Question: How large can the condensate of hard-core bosons on a lattice be?

In the ground state of an ideal Bose gas, all N particles sit in one single-particle state. Suppose I put N bosons on M lattice sites, forbid double occupancy, and define the condensate number N₀ as the largest eigenvalue of the one-body density matrix. How large can N₀ be? The spin-½ mapping lets me treat the uniform mode, but I don't see why a nonuniform mode, or a mixed state, could not do better. Is there a proof that covers every state and every mode? And how close does the ground state of 4 bosons on a ring of 8 sites come to the maximum?

Answer

For every state of N hard-core bosons on M sites, pure or mixed,

    N₀ ≤ N(M − N + 1)/M.    (1)

The proof below uses the Cauchy–Schwarz inequality twice and needs neither a Hamiltonian nor a lattice geometry. The spin mapping then supplies a state that reaches the bound.

1. Premises and conventions

There is one species of spinless boson on M sites, labelled j = 1, …, M. Each site is either empty or singly occupied. The operator bⱼ† fills site j if it is empty and gives zero if it is occupied; its adjoint bⱼ empties the site. Operators on different sites commute, and on one site

    bⱼ² = 0,    bⱼbⱼ† + bⱼ†bⱼ = 1.    (2)

The occupation of a site is nⱼ = bⱼ†bⱼ. Until section 5 the total number is fixed at N, with 1 ≤ N ≤ M.

The one-body density matrix ρ₁ has the elements

    (ρ₁)ᵢⱼ = ⟨bⱼ†bᵢ⟩.

It is Hermitian and its trace is N. A mode is a complex vector φ with Σⱼ |φⱼ|² = 1, and its annihilation operator is b(φ) = Σⱼ φⱼ* bⱼ, where the star denotes complex conjugation. The occupation of the mode is

    N(φ) = ⟨b(φ)† b(φ)⟩ = Σᵢⱼ φᵢ* (ρ₁)ᵢⱼ φⱼ.

By the variational principle for Hermitian matrices, the largest eigenvalue N₀ is the maximum of N(φ) over all modes. It therefore suffices to show that N(φ) obeys (1) for an arbitrary φ.

2. The occupation of a mode in terms of amplitudes

Take a normalised pure state first. A configuration C is a set of N occupied sites, and the configurations form an orthonormal basis, so

    |ψ⟩ = Σ_C ψ(C) |C⟩,    Σ_C |ψ(C)|² = 1.

Let T denote a set of N − 1 sites, and write T + j for the set obtained by adding a site j that is not in T. The number of sites outside T is

    K = M − N + 1.

The operator b(φ) removes one particle. It produces |T⟩ from each of the K configurations T + j, and no signs arise because operators on different sites commute. The amplitude of |T⟩ in b(φ)|ψ⟩ is thus

    a(T) = Σ_(j∉T) φⱼ* ψ(T + j),    (3)

and N(φ), the squared norm of b(φ)|ψ⟩, is

    N(φ) = Σ_T |a(T)|².    (4)

The hard core has entered through the restriction j ∉ T.

For any set A of sites, let w(A) = Σ_(j∈A) |φⱼ|² be the weight of the mode on that set. Define also

    x = Σ_C |ψ(C)|² w(C) = Σⱼ |φⱼ|² ⟨nⱼ⟩.    (5)

The two forms agree because ⟨nⱼ⟩ is the sum of |ψ(C)|² over the configurations that contain j. So x is the site occupation averaged with the weights of the mode.

One counting rule is needed. Setting C = T + j pairs each choice of a set T and a site j outside it with one choice of a configuration C and a site j inside it. A sum over T and j ∉ T can therefore be rewritten as a sum over C and j ∈ C.

3. Two estimates

The Cauchy–Schwarz inequality states that |Σ yⱼ* zⱼ|² ≤ (Σ |yⱼ|²)(Σ |zⱼ|²), with equality if and only if the vectors y and z are linearly dependent. The terms of (3) can be split into two factors in two ways.

First choose yⱼ = 1 and zⱼ = φⱼ* ψ(T + j). The sum has K terms, so

    |a(T)|² ≤ K Σ_(j∉T) |φⱼ|² |ψ(T + j)|².    (6)

Sum over T and apply the counting rule. The right side becomes K Σ_C |ψ(C)|² w(C), and with (4) and (5),

    N(φ) ≤ (M − N + 1) x.    (7)

Next choose yⱼ = φⱼ and zⱼ = ψ(T + j). The weight of the mode outside T is 1 − w(T), so

    |a(T)|² ≤ [1 − w(T)] Σ_(j∉T) |ψ(T + j)|².    (8)

Again sum over T and apply the counting rule. For C = T + j we have 1 − w(T) = 1 − w(C) + |φⱼ|². The coefficient of |ψ(C)|² is the sum of this expression over the N sites of C:

    Σ_(j∈C) [1 − w(C) + |φⱼ|²] = N − N w(C) + w(C) = N − (N − 1) w(C).

Averaging with the probabilities |ψ(C)|² gives

    N(φ) ≤ N − (N − 1) x.    (9)

Estimate (7) limits the occupation of a mode whose sites are mostly empty. For N ≥ 2, estimate (9) limits that of a mode whose sites are mostly full. The same x appears in both.

4. Eliminating x

Multiply (7) by N − 1 and (9) by M − N + 1. Neither multiplier is negative, so the inequalities keep their direction. On adding them, the terms in x cancel, and the multipliers on the left sum to M:

    M N(φ) ≤ (N − 1)(M − N + 1) x + (M − N + 1)[N − (N − 1) x]
           = N(M − N + 1).

The right side depends on neither φ nor ψ. Dividing by M and taking the maximum over φ proves (1) for pure states.

5. Mixed states and the large-lattice limit

A mixed state with N particles is a weighted average of pure states with N particles. For a fixed φ, the occupation N(φ) is the same weighted average of the pure-state occupations, each of which obeys the bound. The average then obeys it too, and so does its maximum over φ. In particular, (1) holds in the canonical ensemble at any temperature, for any number-conserving Hamiltonian on these sites.

The particle number may also fluctuate. The operator b(φ)†b(φ) conserves it, so its expectation value is an average over the sectors of definite number n. Each sector contributes at most n(M − n + 1)/M, the empty one included. If n has mean N̄ and variance ΔN², the mean of n² is N̄² + ΔN², and

    N₀ ≤ [N̄(M − N̄ + 1) − ΔN²]/M.

Return now to fixed N, and let ν = N/M be the filling. Dividing (1) by N gives

    N₀/N ≤ 1 − ν + 1/M.    (10)

Equivalently, the number of particles outside the condensate satisfies N − N₀ ≥ N(N − 1)/M. Complete condensation is therefore impossible for N ≥ 2 on a finite lattice. When M → ∞ at fixed ν > 0, every limiting value of the condensate fraction obeys

    N₀/N ≤ 1 − ν.

In the same limit the condensate per site, N₀/M, is at most ν(1 − ν), whose maximum is 1/4 at half filling.

6. The spin mapping and a state that reaches the bound

Define sⱼ⁺ = bⱼ†, sⱼ⁻ = bⱼ and sⱼᶻ = nⱼ − ½. From (2),

    [sⱼ⁺, sⱼ⁻] = 2nⱼ − 1 = 2sⱼᶻ,    [sⱼᶻ, sⱼ⁺] = sⱼ⁺.

These are the SU(2) relations of a spin ½, in units with ħ = 1. The sums over all sites, S⁺, S⁻ and Sᶻ, are the components of the total spin. Its square Ŝ² has the eigenvalues S(S + 1), and fixing the particle number fixes the eigenvalue of Sᶻ at m = N − M/2.

For the uniform mode u, with uⱼ = 1/√M, we have b(u) = S⁻/√M. The angular momentum identity S⁺S⁻ = Ŝ² − (Sᶻ)² + Sᶻ shows that, in a state of total spin S,

    N(u) = [S(S + 1) − m(m − 1)]/M = (S + m)(S − m + 1)/M.    (11)

At fixed m this increases with S. The largest total spin of M spins ½ is S = M/2, for which S + m = N and S − m + 1 = M − N + 1. Then N(u) = N(M − N + 1)/M. By (1) no other mode has a larger occupation, so this is N₀, and the bound is reached.

The multiplet with S = M/2 occurs once, since it must contain the single state with m = −M/2, the empty lattice. Applying S⁺ to the empty lattice N times creates every configuration with the same coefficient N!. The normalised state is therefore the fully symmetric one,

    |D⟩ = Ω(M, N)^(−1/2) Σ_C |C⟩,

where Ω(M, N) = M!/[N!(M − N)!] is the number of configurations.

The rest of the spectrum of ρ₁ in this state follows by counting. Take 1 ≤ N ≤ M − 1. Each diagonal element is N/M. An off-diagonal element receives a contribution from each configuration with one specified site full and another empty, so it equals

    g = Ω(M − 2, N − 1)/Ω(M, N) = N(M − N)/[M(M − 1)].

The uniform vector has the eigenvalue N/M + (M − 1)g = N(M − N + 1)/M, in agreement with (11). Every vector orthogonal to it has the eigenvalue N/M − g = N(N − 1)/[M(M − 1)].

Now let the particles hop between every pair of sites with the same amplitude t > 0:

    H∞ = −t Σ_(i≠j) bᵢ†bⱼ = −t (S⁺S⁻ − N).

By (11) its levels are −t[(S + m)(S − m + 1) − N], and the lowest belongs to S = M/2. Hence |D⟩ is the nondegenerate N-particle ground state for infinite-range hopping, with energy −tN(M − N).

7. Which other pure states reach the bound?

Let 2 ≤ N ≤ M − 1, and suppose that a pure state and a mode φ reach the bound. Both multipliers in section 4 are now positive, so (7) and (9) must be equalities. This requires equality in (6) and (8) for every T, which means:

(a) The product φⱼ* ψ(T + j) is the same for all j outside T.

(b) If φ is nonzero somewhere outside T, then ψ(T + j) = λ(T) φⱼ for all j outside T, with λ(T) independent of j.

Since N(φ) > 0, some T has a(T) ≠ 0. By (a), both φⱼ and ψ(T + j) are nonzero for every j outside this T. Inserting (b) into (a) shows that |φⱼ| has one common value there.

Next take any site k in T and two different sites j and l outside T, which exist because K ≥ 2. Form T′ from T by replacing k with j, so that k and l lie outside T′. Since φₗ ≠ 0, condition (b) applies to T′, and λ(T′) ≠ 0 because ψ(T′ + k) = ψ(T + j) ≠ 0. Condition (a) for T′ then gives |φₖ| = |φₗ|. The modulus is thus the same on all sites, and φⱼ = exp(iθⱼ)/√M with real phases θⱼ.

By (b), the ratio of ψ(C) to the product of the φⱼ over C is unchanged when one particle moves to an empty site. Such moves connect all configurations, so

    ψ(C) = constant × Π_(j∈C) exp(iθⱼ).    (12)

Conversely, absorbing the phase exp(iθⱼ) into bⱼ† preserves (2) and turns (12) into |D⟩. For 2 ≤ N ≤ M − 1, a pure state therefore reaches the bound if and only if it is |D⟩ up to such site phases.

8. Four bosons on a ring of eight sites

Take N = 4 and M = 8, with nearest-neighbour hopping:

    H = −t Σⱼ (bⱼ†bⱼ₊₁ + bⱼ₊₁†bⱼ),    t > 0,

where site M + 1 is site 1. There are 70 configurations, and symmetry makes the diagonalisation possible in closed form.

In the configuration basis, −H has no negative elements, and the hops connect all configurations. By the Perron–Frobenius theorem the ground state is nondegenerate and its amplitudes can be chosen positive. Rotations and reflections of the ring commute with H and permute the configurations, so they leave this positive state unchanged. Its amplitude is therefore constant on each class of configurations related by these symmetries.

Label a class by its four gaps, the numbers of empty sites between successive particles, read up to cyclic shifts and reversal. A hop transfers one empty site from a gap to a neighbouring gap. Write the energy as E = −εt, and let ψ₁, …, ψ₈ be the amplitudes of single configurations in the eight classes. Listing the hops from one member of each class gives the Schrödinger equation below, where d is the number of configurations in the class.

    class   gaps           d    equation
    1       (0, 0, 0, 4)   8    εψ₁ = 2ψ₂
    2       (0, 0, 1, 3)   16   εψ₂ = ψ₁ + ψ₃ + ψ₄ + ψ₇
    3       (0, 1, 0, 3)   8    εψ₃ = 2ψ₂ + 2ψ₆
    4       (0, 0, 2, 2)   8    εψ₄ = 2ψ₂ + 2ψ₆
    5       (0, 2, 0, 2)   4    εψ₅ = 4ψ₆
    6       (0, 1, 1, 2)   16   εψ₆ = ψ₃ + ψ₄ + ψ₅ + 2ψ₇ + ψ₈
    7       (0, 1, 2, 1)   8    εψ₇ = 2ψ₂ + 4ψ₆
    8       (1, 1, 1, 1)   2    εψ₈ = 8ψ₆

Multiply the equations of classes 2 and 6 by ε and substitute the other six:

    ε²ψ₂ = 8ψ₂ + 8ψ₆,    ε²ψ₆ = 8ψ₂ + 24ψ₆.

The roots are ε² = 16 ± 8√2. Positive amplitudes require the upper sign and ε > 0, so ψ₆ = (1 + √2)ψ₂ and the ground-state energy is E = −5.226 t. The other equations and the normalisation Σ dψ² = 1 give

    ψ₁ = 0.0259,  ψ₂ = 0.0676,  ψ₃ = 0.0884,  ψ₄ = 0.0884,
    ψ₅ = 0.1250,  ψ₆ = 0.1633,  ψ₇ = 0.1509,  ψ₈ = 0.2500.

Translation invariance makes the eigenvectors of ρ₁ plane waves. Its eigenvalues are Σᵣ ⟨bⱼ₊ᵣ†bⱼ⟩ exp(iqr), with r running from 0 to M − 1 and q a multiple of 2π/M. Positive amplitudes make every ⟨bⱼ₊ᵣ†bⱼ⟩ nonnegative, so the largest eigenvalue has q = 0, and N₀ = N(u).

For the uniform mode, (3) reads a(T) = σ(T)/√M, where σ(T) is the sum of ψ(T + j) over the five empty sites. The 56 three-particle sets T fall into five classes of size d′. Adding a particle at each empty site in turn gives:

    gaps        d′   σ
    (0, 0, 5)   8    2ψ₁ + 2ψ₂ + ψ₄ = 0.2755
    (0, 1, 4)   16   ψ₁ + ψ₂ + ψ₃ + ψ₆ + ψ₇ = 0.4961
    (0, 2, 3)   16   ψ₂ + ψ₃ + ψ₄ + ψ₅ + ψ₆ = 0.5327
    (1, 1, 3)   8    2ψ₂ + 2ψ₆ + ψ₈ = 0.7119
    (1, 2, 2)   8    ψ₄ + 2ψ₆ + 2ψ₇ = 0.7168

Equation (4) becomes N₀ = (1/8) Σ d′σ², with the result

    ring ground state:       N₀ = 2.156,  N₀/N = 0.539
    bound, reached by |D⟩:   N₀ = 2.500,  N₀/N = 0.625

The ring's condensate fraction exceeds the limiting bound 1 − ν = 1/2, so the term 1/M in (10) has to be kept at this size. Its amplitudes have unequal moduli, so it is not of the form (12) and must fall short of the finite-size bound. In spin language, its weight in the state with S = 4 is |⟨D|ψ⟩|² = (Σ dψ)²/Ω(8, 4) = 0.809. The remainder has S ≤ 3, where (11) allows a uniform-mode occupation of at most 3/2. The ground state of the ring reaches 86.3 % of the largest condensate number that 4 hard-core bosons on 8 sites can have.

The ring's ground state, with N₀ = 2.156 at N = 4, lies below the bound (1) but above its large-lattice form N(1 − ν), both drawn against N for M = 8 sites. The state |D⟩ sits on the bound at every integer N. Its condensate number rises to 2.5 and then falls as the lattice fills, while the gap between the two curves grows as ν = N/M.

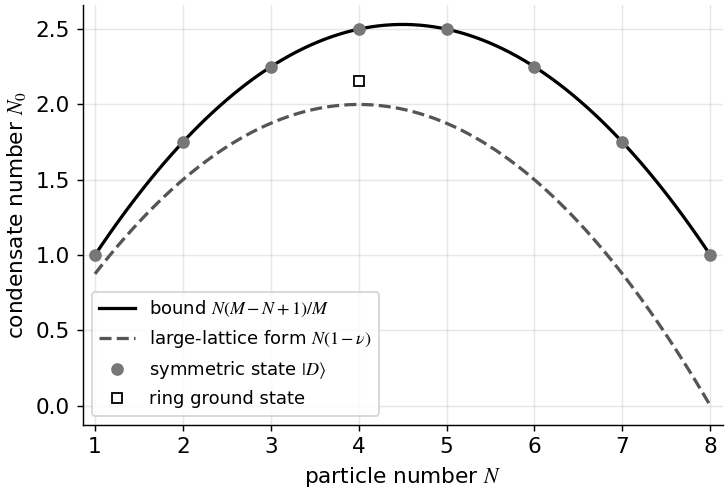

